# Hermiticity of the ultrasoft matrix $D_{ij}$ from the radial Wronskian identity

## Premises and notation

An ultrasoft pseudopotential replaces the all-electron waves $\psi_i$ of an atom by smooth pseudo-waves $\phi_i$ inside a radius $R$, with no condition on their norms. Its nonlocal part is specified by a matrix $D_{ij}$, which is constructed below.

We use Hartree atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$, with lengths in bohr and energies in hartree (Ha). The treatment is nonrelativistic and concerns one angular momentum $l$. Every wave is $r$ times the radial part of an orbital, so integrals carry the measure $dr$ and the kinetic operator is

$$T=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}.$$

A function is called regular if $f=O(r^{l+1})$ and $f'=O(r^l)$ at the origin. The results rest on three premises.

1. The all-electron potential $V(r)$ is real, local, continuous for $r>0$ and no more singular than $1/r$. The reference waves are regular solutions of $(T+V)\psi_i=\varepsilon_i\psi_i$, all in this same potential, at real energies $\varepsilon_i$. They need not be bound states.
2. The local pseudopotential $V_{\rm loc}(r)$ is real, bounded inside $R$ and equal to $V$ for $r\ge R$. We write $h=T+V_{\rm loc}$.
3. Each $\phi_i$ is regular, twice continuously differentiable on $0\le r\le R$ and equal to $\psi_i$ for $r>R$. It matches in value and slope: $\phi_i(R)=\psi_i(R)$ and $\phi_i'(R)=\psi_i'(R)$.

The bracket $\langle f|g\rangle_R=\int_0^R f^*g\,dr$ covers the interior $r<R$, and derivatives at $R$ are taken from inside. A bracket without subscript covers all $r$. The interior overlaps and their difference, the augmentation charges, are

$$N_{ij}=\langle\psi_i|\psi_j\rangle_R,\qquad n_{ij}=\langle\phi_i|\phi_j\rangle_R,\qquad q_{ij}=N_{ij}-n_{ij}.$$

These three matrices are Hermitian by their definition; in particular $q_{ji}^*=q_{ij}$. Generalised norm conservation is the condition that $q_{ij}=0$ for all $i$ and $j$.

## Problem 1. The radial Wronskian identity

Let $f$ and $g$ be regular and let $v(r)$ be a real potential. Find the difference between $\langle f|(T+v)g\rangle_R$ and $\langle(T+v)f|g\rangle_R$. Use it to express $N_{ij}$ through data at $R$.

**Solution.** The potential and the centrifugal term are real multiplying factors, so they cancel in the difference. What remains is a total derivative, because $f^*g''-f''^*g=(f^*g'-f'^*g)'$. Define the Wronskian at the matching radius,

$$W[f,g]=f^*(R)\,g'(R)-f'^*(R)\,g(R).$$

At the origin the same combination is $O(r^{2l+1})$ and vanishes. Integration therefore gives

$$\langle f|(T+v)g\rangle_R-\langle(T+v)f|g\rangle_R=-\tfrac12W[f,g].\tag{1}$$

On a finite interval the radial Hamiltonian thus departs from Hermiticity by a surface term, and this term does not contain the potential.

Now take $f=\psi_i$, $g=\psi_j$ and $v=V$. The energies are real, so the left side is $(\varepsilon_j-\varepsilon_i)N_{ij}$, and

$$(\varepsilon_i-\varepsilon_j)\,N_{ij}=\tfrac12W[\psi_i,\psi_j].\tag{2}$$

For two different energies, the values and slopes at $R$ fix the overlap over the whole interior.

## Problem 2. The asymmetry of $B$

The pseudo-wave $\phi_j$ need not solve the radial equation in $V_{\rm loc}$. Define its residual and the matrix of residuals by

$$\chi_j=(\varepsilon_j-h)\,\phi_j,\qquad B_{ij}=\langle\phi_i|\chi_j\rangle_R.$$

Show that $\chi_j$ is confined to the interior, and calculate $B_{ij}-B_{ji}^*$.

**Solution.** For $r>R$ we have $\phi_j=\psi_j$ and $V_{\rm loc}=V$, so $\chi_j=0$ there. Since value and slope are continuous at $R$, the second derivative of $\phi_j$ contains no delta function, and $\chi_j$ has no contribution on the surface either.

Write out the matrix element and the conjugate of its transposed partner:

$$B_{ij}=\varepsilon_jn_{ij}-\langle\phi_i|h\phi_j\rangle_R,\qquad B_{ji}^*=\varepsilon_in_{ij}-\langle h\phi_i|\phi_j\rangle_R.$$

Subtract them and apply Eq. (1) with $v=V_{\rm loc}$:

$$B_{ij}-B_{ji}^*=-(\varepsilon_i-\varepsilon_j)\,n_{ij}+\tfrac12W[\phi_i,\phi_j].$$

Insert $n_{ij}=N_{ij}-q_{ij}$ and eliminate $N_{ij}$ with Eq. (2):

$$B_{ij}-B_{ji}^*=(\varepsilon_i-\varepsilon_j)\,q_{ij}+\tfrac12\big(W[\phi_i,\phi_j]-W[\psi_i,\psi_j]\big).\tag{3}$$

The derivation of Eq. (3) has not used the matching conditions. A Wronskian is built from values and slopes at $R$, so premise 3 makes the two Wronskians equal, and

$$\boxed{B_{ij}-B_{ji}^*=(\varepsilon_i-\varepsilon_j)\,q_{ij}.}\tag{4}$$

The local pseudopotential has dropped out. No choice of $V_{\rm loc}$ within premise 2 can change the asymmetry of $B$.

## Problem 3. A Hermitian matrix for any $q$

(a) State when $B$ is Hermitian. (b) Show that $D_{ij}=B_{ij}+\varepsilon_jq_{ij}$ is Hermitian for any $q$. (c) For orthonormal bound reference states, relate the asymmetry of $B$ to the overlap of the pseudo-waves over all space.

**Solution.** (a) By Eq. (4), $B$ is Hermitian if and only if $q_{ij}=0$ for every pair with $\varepsilon_i\ne\varepsilon_j$. Generalised norm conservation is sufficient for this, but it asks for more than is needed. The diagonal charges $q_{ii}$ are multiplied by zero in Eq. (4), so $B_{ii}$ is real whatever their values.

(b) The conjugate of the transposed element is $D_{ji}^*=B_{ji}^*+\varepsilon_iq_{ij}$, because $q$ is Hermitian and $\varepsilon_i$ is real. Hence

$$\boxed{D_{ij}-D_{ji}^*=(\varepsilon_i-\varepsilon_j)\,q_{ij}+(\varepsilon_j-\varepsilon_i)\,q_{ij}=0.}\tag{5}$$

The added term has an asymmetry equal and opposite to that of $B$. No assumption on the size or sign of $q_{ij}$ has entered. Under generalised norm conservation, $D$ reduces to $B$.

(c) Outside $R$ the two sets of waves coincide, so their overlaps over all space differ by the interior difference:

$$\langle\phi_i|\phi_j\rangle=\langle\psi_i|\psi_j\rangle-q_{ij}=\delta_{ij}-q_{ij}.\tag{6}$$

An off-diagonal charge $q_{ij}\ne0$ means that the two pseudo-waves are not orthogonal. Eigenfunctions of a Hermitian operator with different eigenvalues are orthogonal. Consequently, whenever $B$ is not Hermitian, no Hermitian operator can have all the $\phi_i$ as ordinary eigenfunctions at the energies $\varepsilon_i$. Problem 5 meets this obstacle by changing the scalar product.

## Problem 4. $D$ as a difference of energy integrals

Write $D_{ij}$ in a form that contains no reference energy and is visibly Hermitian. Then find how $D$ responds to a shift of the energy zero.

**Solution.** In $B_{ij}+\varepsilon_jq_{ij}$ the terms $\varepsilon_jn_{ij}$ cancel. The remaining $\varepsilon_jN_{ij}$ equals $\langle\psi_i|(T+V)\psi_j\rangle_R$, so

$$D_{ij}=\langle\psi_i|(T+V)\psi_j\rangle_R-\langle\phi_i|h\phi_j\rangle_R.$$

Integrate each second derivative by parts once. The surface terms, $-\tfrac12\psi_i^*\psi_j'$ and $+\tfrac12\phi_i^*\phi_j'$ at $R$, cancel by premise 3. With $U=V+l(l+1)/2r^2$ and $U_{\rm loc}=V_{\rm loc}+l(l+1)/2r^2$,

$$D_{ij}=\int_0^R\Big[\tfrac12\big(\psi_i'^*\psi_j'-\phi_i'^*\phi_j'\big)+U\psi_i^*\psi_j-U_{\rm loc}\,\phi_i^*\phi_j\Big]dr.\tag{7}$$

Exchanging $i$ and $j$ and conjugating leaves the integrand unchanged, which proves Eq. (5) a second time. The matrix $D$ is the part of the interior Hamiltonian matrix that is lost on replacing $\psi_i$ and $V$ by $\phi_i$ and $V_{\rm loc}$, just as $q$ is the lost part of the overlap matrix.

Add a real constant $C$ to $V$, to $V_{\rm loc}$ and hence to every $\varepsilon_i$. The waves, the residuals, $B$ and $q$ stay the same, while $D$ becomes $D+Cq$. The entries of $D$ depend on the energy zero, but its Hermiticity does not.

## Problem 5. The operators that reproduce the reference waves

Assume that $B$ is invertible, and define the projectors $\beta_i=\sum_j(B^{-1})_{ji}\,\chi_j$. Consider

$$S=1+\sum_{ij}q_{ij}|\beta_i\rangle\langle\beta_j|,\qquad H=h+\sum_{ij}A_{ij}|\beta_i\rangle\langle\beta_j|.$$

Show that $S$ restores the all-electron overlaps. Determine the matrix $A$ for which $H\phi_k=\varepsilon_kS\phi_k$ holds for every reference wave.

**Solution.** The projectors vanish outside $R$, as the residuals do. They are dual to the pseudo-waves:

$$\langle\phi_k|\beta_i\rangle=\sum_jB_{kj}(B^{-1})_{ji}=\delta_{ki}.$$

It follows that $\langle\phi_i|S\phi_j\rangle_R=n_{ij}+q_{ij}=N_{ij}$. For orthonormal bound states, Eq. (6) then gives $\langle\phi_i|S\phi_j\rangle=\delta_{ij}$.

Inverting the definition of the projectors gives $\chi_k=\sum_i\beta_iB_{ik}$. With $(h-\varepsilon_k)\phi_k=-\chi_k$ and duality,

$$(H-\varepsilon_kS)\,\phi_k=\sum_i\beta_i\,\big(A_{ik}-B_{ik}-\varepsilon_kq_{ik}\big).$$

Duality also makes the $\beta_i$ linearly independent, so the sum vanishes if and only if each coefficient does:

$$A_{ik}=B_{ik}+\varepsilon_kq_{ik}=D_{ik}.\tag{8}$$

The requirement to reproduce the reference waves thus forces $A=D$, with the energy on the column index. From here on $H$ denotes the operator with this choice. Its nonlocal part is Hermitian by Eq. (5), and $S$ is Hermitian because $q$ is.

## Problem 6. Positive overlap and real eigenvalues

Give a test on a finite matrix that decides whether $S$ is positive definite. Show that the bound-state eigenvalues of $Hf=ESf$ are real when the test is passed.

**Solution.** Any function splits into a part in the span of the projectors and a part orthogonal to it. On the orthogonal part $S$ acts as the identity. For a function $\sum_jz_j\beta_j$ in the span, $S$ maps the coefficient vector $z$ to $(1+qG)z$, where

$$G_{ij}=\langle\beta_i|\beta_j\rangle,\qquad G=(B^{-1})^\dagger XB^{-1},\qquad X_{ij}=\langle\chi_i|\chi_j\rangle.$$

The eigenvalues of $S$ are therefore 1 and the eigenvalues of $1+qG$. The latter are real because $S$ is Hermitian, and $S$ is positive definite if and only if they are all positive. For two references they are

$$\sigma_\pm=\tfrac12\tau\pm\sqrt{\tfrac14\tau^2-\Delta},\qquad \tau=\operatorname{tr}(1+qG),\quad\Delta=\det(1+qG).\tag{9}$$

For regular functions that decay at infinity together with their slopes, the surface term of Eq. (1) vanishes as the upper limit grows. On such functions $h$, and with it $H$, is Hermitian. A bound state obeys $\langle f|Hf\rangle=E\langle f|Sf\rangle$. The left side is real and the bracket on the right is positive, so $E$ is real.

## Problem 7. Two faults and their signatures

Find the asymmetry that results (a) if the energy is attached to the row index, $\tilde D_{ij}=B_{ij}+\varepsilon_iq_{ij}$, and (b) if the values match but the inner slopes are off, $\phi_i'(R)=\psi_i'(R)+s_i$, with all integrals still taken over $r<R$.

**Solution.** (a) The added term now has the same asymmetry as $B$, so the two add:

$$\tilde D_{ij}-\tilde D_{ji}^*=2(\varepsilon_i-\varepsilon_j)\,q_{ij}.\tag{10}$$

(b) Equation (3) still holds. The term $\varepsilon_jq_{ij}$ removes its first part and leaves half the difference of the Wronskians:

$$D_{ij}-D_{ji}^*=\tfrac12\big[\psi_i^*(R)\,s_j-s_i^*\,\psi_j(R)\big].\tag{11}$$

Comparing separately computed values of $D_{ij}$ and $D_{ji}^*$ thus tests the matching. Passing this test does not prove that the slopes match, since errors $s_i=\kappa\,\psi_i(R)$ with a common real $\kappa$ cancel in Eq. (11).

## Problem 8. A model of the sodium 2p and 3p pair

The p channel ($l=1$) of sodium is to be prepared for a plane-wave calculation of a sodium impurity in a gate oxide. Index 1 denotes the 2p semicore state and index 2 the 3p valence state. Represent the reference atom by the model potential

$$U(r)=V(r)+\frac1{r^2}=-\frac{Z\lambda y}{1-y}+\frac{\lambda^2y}{(1-y)^2},\qquad y=e^{-\lambda r}.$$

The effective charge is assumed to be $Z$ = 5.0 and the screening constant is assumed to be $\lambda$ = 1.0 bohr⁻¹. All numbers that follow belong to this model and are not data for real sodium. Find the normalised bound state without a node (2p) and the one with one node (3p).

**Solution.** Near the origin the second term of $U$ tends to $1/r^2$ plus a constant, so $V$ behaves as $-Z/r$ and premise 1 holds. The energy zero is the value of $V$ at infinity. The radial equation reads $\psi''/\psi=2(U-\varepsilon)$.

Try $w=y^a(1-y)^2$. With $d/dr=-\lambda y\,d/dy$,

$$\frac{w''}{\lambda^2w}=a^2-(4a+4)\frac{y}{1-y}+\frac{2y}{(1-y)^2}.$$

The last term reproduces the barrier in $2U/\lambda^2$. The other two require $\varepsilon=-\lambda^2a^2/2$ and $4a+4=2Z/\lambda$.

For the state with a node, multiply $w$ by $1-\gamma y$. This adds to the right side the term

$$-\frac{\gamma y}{1-y}\;\frac{(2a+1)-(2a+5)y}{1-\gamma y}.$$

The choice $\gamma=(2a+5)/(2a+1)$ reduces it to $-(2a+5)y/(1-y)$, and the condition on $a$ becomes $6a+9=2Z/\lambda$. The two states are

$$\psi_1=K_1\,y^{a_1}(1-y)^2,\qquad a_1=\frac{Z}{2\lambda}-1,$$

$$\psi_2=K_2\,y^{a_2}(1-y)^2(1-\gamma y),\qquad a_2=\frac{Z}{3\lambda}-\frac32,$$

with $\gamma$ evaluated at $a_2$. The exponents $a_1$ = 1.50 and $a_2$ = 0.167 are positive, so both states are bound. Their energies $\varepsilon_i=-\lambda^2a_i^2/2$ are $\varepsilon_1$ = -1.12500 Ha and $\varepsilon_2$ = -0.01389 Ha, or −30.6 eV and −0.378 eV. The 3p node lies at $r=(\ln\gamma)/\lambda$ = 1.39 bohr.

For the normalisation, change the variable to $y$ and use

$$J(p)=\int_0^1y^{p-1}(1-y)^4dy=\frac{24}{p(p+1)(p+2)(p+3)(p+4)}.$$

This gives $K_1^2=\lambda/J(2a_1)$ and $K_2^2=\lambda/[J(2a_2)-2\gamma J(2a_2+1)+\gamma^2J(2a_2+2)]$. We take the positive roots, $K_1$ = 10.25 and $K_2$ = 0.9372, in bohr$^{-1/2}$. The two states are orthogonal by Eq. (2) in the limit of large $R$.

## Problem 9. Pseudo-waves for the pair

Take an assumed matching radius $R$ = 2.0 bohr, which encloses the 3p node. Inside it let $V_{\rm loc}$ be the constant $V_R=V(R)$ = −0.8516 Ha. With $x=r/R$, construct

$$\phi_i=c_{1i}x^2+c_{2i}x^4+c_{3i}x^6$$

so that value, slope and second derivative match at $R$. Reduce $n$, $B$ and $X$ to finite sums.

**Solution.** For each state define $t_0=\psi_i(R)$, $t_1=R\psi_i'(R)$ and $t_2=R^2\psi_i''(R)$. The radial equation gives $t_2=2R^2[U(R)-\varepsilon_i]\,t_0$. With the state index suppressed, the conditions are

$$c_1+c_2+c_3=t_0,\qquad 2c_1+4c_2+6c_3=t_1,\qquad 2c_1+12c_2+30c_3=t_2.$$

Their solution is

$$c_1=\frac{24t_0-9t_1+t_2}{8},\qquad c_2=\frac{-12t_0+7t_1-t_2}{4},\qquad c_3=\frac{8t_0-5t_1+t_2}{8}.$$

In atomic units the values are:

| State | $\psi_i(R)$ | $\psi_i'(R)$ | $c_{1i}$ | $c_{2i}$ | $c_{3i}$ |
|---|---|---|---|---|---|
| 2p | 0.38142 | -0.45274 | 2.36257 | -3.12814 | 1.14699 |
| 3p | 0.23029 | 0.30551 | -0.13187 | 0.64909 | -0.28694 |

For $l=1$ we have $Tx^2=0$, $Tx^4=-5x^2/R^2$ and $Tx^6=-14x^4/R^2$. The residual is therefore a polynomial of the same form,

$$\chi_i=(\varepsilon_i-V_R)\,\phi_i+\frac{5c_{2i}x^2+14c_{3i}x^4}{R^2}\equiv\sum_{m=1}^3b_{mi}\,x^{2m}.$$

The match of the second derivative, which Eq. (5) does not need, makes $\chi_i$ go continuously to zero at $R$. All functions are real. With $M_{mk}=\int_0^Rx^{2m+2k}dr=R/(2m+2k+1)$ and the $3\times2$ coefficient matrices $c$ and $b$,

$$n=c^{\mathsf T}Mc,\qquad B=c^{\mathsf T}Mb,\qquad X=b^{\mathsf T}Mb.\tag{12}$$

## Problem 10. The matrices of the sodium model

(a) Evaluate $q$, $B$ and $D$, and verify Eqs. (2), (4), (5) and (7). (b) Find the size of the two faults of Problem 7, taking a slope error $s_2$ = 0.01 bohr$^{-3/2}$ in the 3p wave and none in the 2p wave. (c) Decide whether the pair defines a Hermitian eigenvalue problem with positive overlap.

**Solution.** (a) Numerical integration of the waves of Problem 8 gives $N$, and Eq. (12) gives $n$ and $B$. Each row of the table is completed with $D_{ij}=B_{ij}+\varepsilon_jq_{ij}$, without symmetrising.

| $ij$ | $N_{ij}$ | $n_{ij}$ | $q_{ij}$ | $B_{ij}$ (Ha) | $\varepsilon_jq_{ij}$ (Ha) | $D_{ij}$ (Ha) |
|---|---|---|---|---|---|---|
| 11 | 0.94316 | 0.28615 | 0.65701 | -0.51897 | -0.73914 | -1.25811 |
| 12 | -0.09935 | 0.04385 | -0.14320 | 0.09591 | 0.00199 | 0.09790 |
| 21 | -0.09935 | 0.04385 | -0.14320 | -0.06320 | 0.16110 | 0.09790 |
| 22 | 0.03983 | 0.01343 | 0.02640 | 0.01256 | -0.00037 | 0.01219 |

The values and slopes of Problem 9 give $W[\psi_1,\psi_2]$ = 0.22079 bohr⁻². Equation (2) then predicts $N_{12}$ = -0.09935, in agreement with the integral in the table.

The pair is not norm conserving. The charge $q_{11}$ accounts for more than half of the 2p norm, and by Eq. (6) the two pseudo-waves have the overlap $\langle\phi_1|\phi_2\rangle$ = 0.14320. The elements $B_{12}$ and $B_{21}$ have opposite signs. Their difference is 0.15911 Ha, and $(\varepsilon_1-\varepsilon_2)q_{12}$ is 0.15911 Ha, as Eq. (4) requires.

Adding $\varepsilon_jq_{ij}$ brings both off-diagonal elements to the same value. The larger correction falls on $B_{21}$, whose column carries the deep semicore energy. The integral (7), which does not use $B$, gives $D_{12}$ = 0.09790 Ha as well.

The curves of $D_{12}$ and $D_{21}$ coincide at every matching radius, while those of $B_{12}$ and $B_{21}$ stay apart by $(\varepsilon_1-\varepsilon_2)q_{12}$. The figure shows these four elements with the pseudo-waves and $V_R$ rebuilt at each $R$, for fixed $Z$ = 5.0 and $\lambda$ = 1.0 bohr⁻¹. The element $B_{12}$ lies close to the common curve because its correction $\varepsilon_2q_{12}$ carries the small 3p energy.

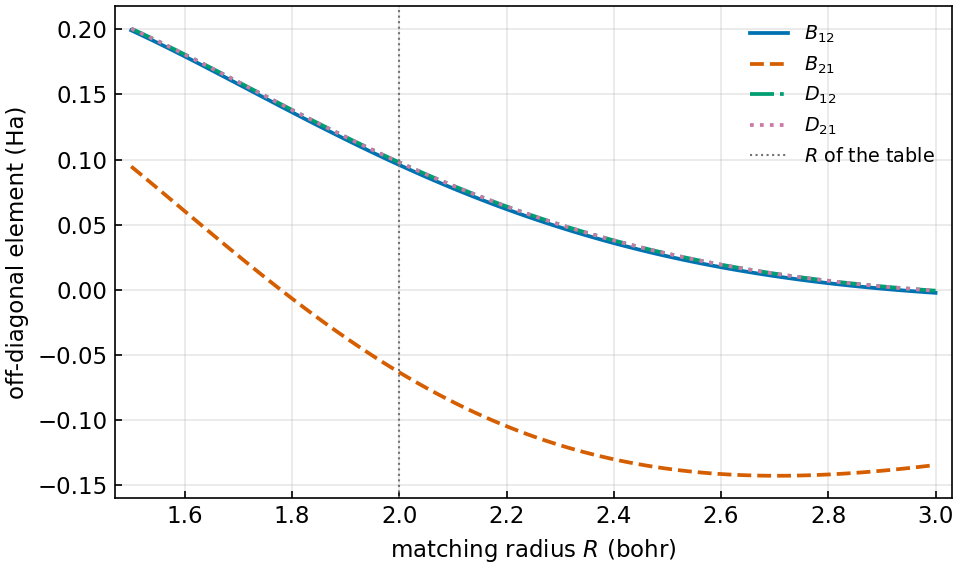

(b) With the energy on the row index, Eq. (10) gives $\tilde D_{12}-\tilde D_{21}$ = 0.31823 Ha. The slope error is produced by adding $\tfrac12s_2R\,(x^4-x^2)$ to $\phi_2$, which leaves the value at $R$ unchanged. Recomputing $B$ and $q$ with this wave gives $D_{12}-D_{21}$ = 0.00191 Ha, equal to the $\tfrac12\psi_1(R)s_2$ of Eq. (11).

(c) For the correctly matched waves $\det B$ = -0.000456 Ha² is not zero, so the projectors exist. The determinant of $q$ is -0.00316, which is negative. Thus $q$ has one negative eigenvalue, and the sign of $S$ has to be settled by Eq. (9). It gives $\sigma_-$ = 0.870 and $\sigma_+$ = 20.9, both positive.

The model's 2p semicore and 3p valence pseudo-waves are therefore $S$-orthonormal solutions of $H\phi_i=\varepsilon_iS\phi_i$ at the all-electron energies. The overlap operator is positive definite, and $H$ is Hermitian with $D_{12}=D_{21}$ = 0.09790 Ha, although $B_{12}\ne B_{21}$.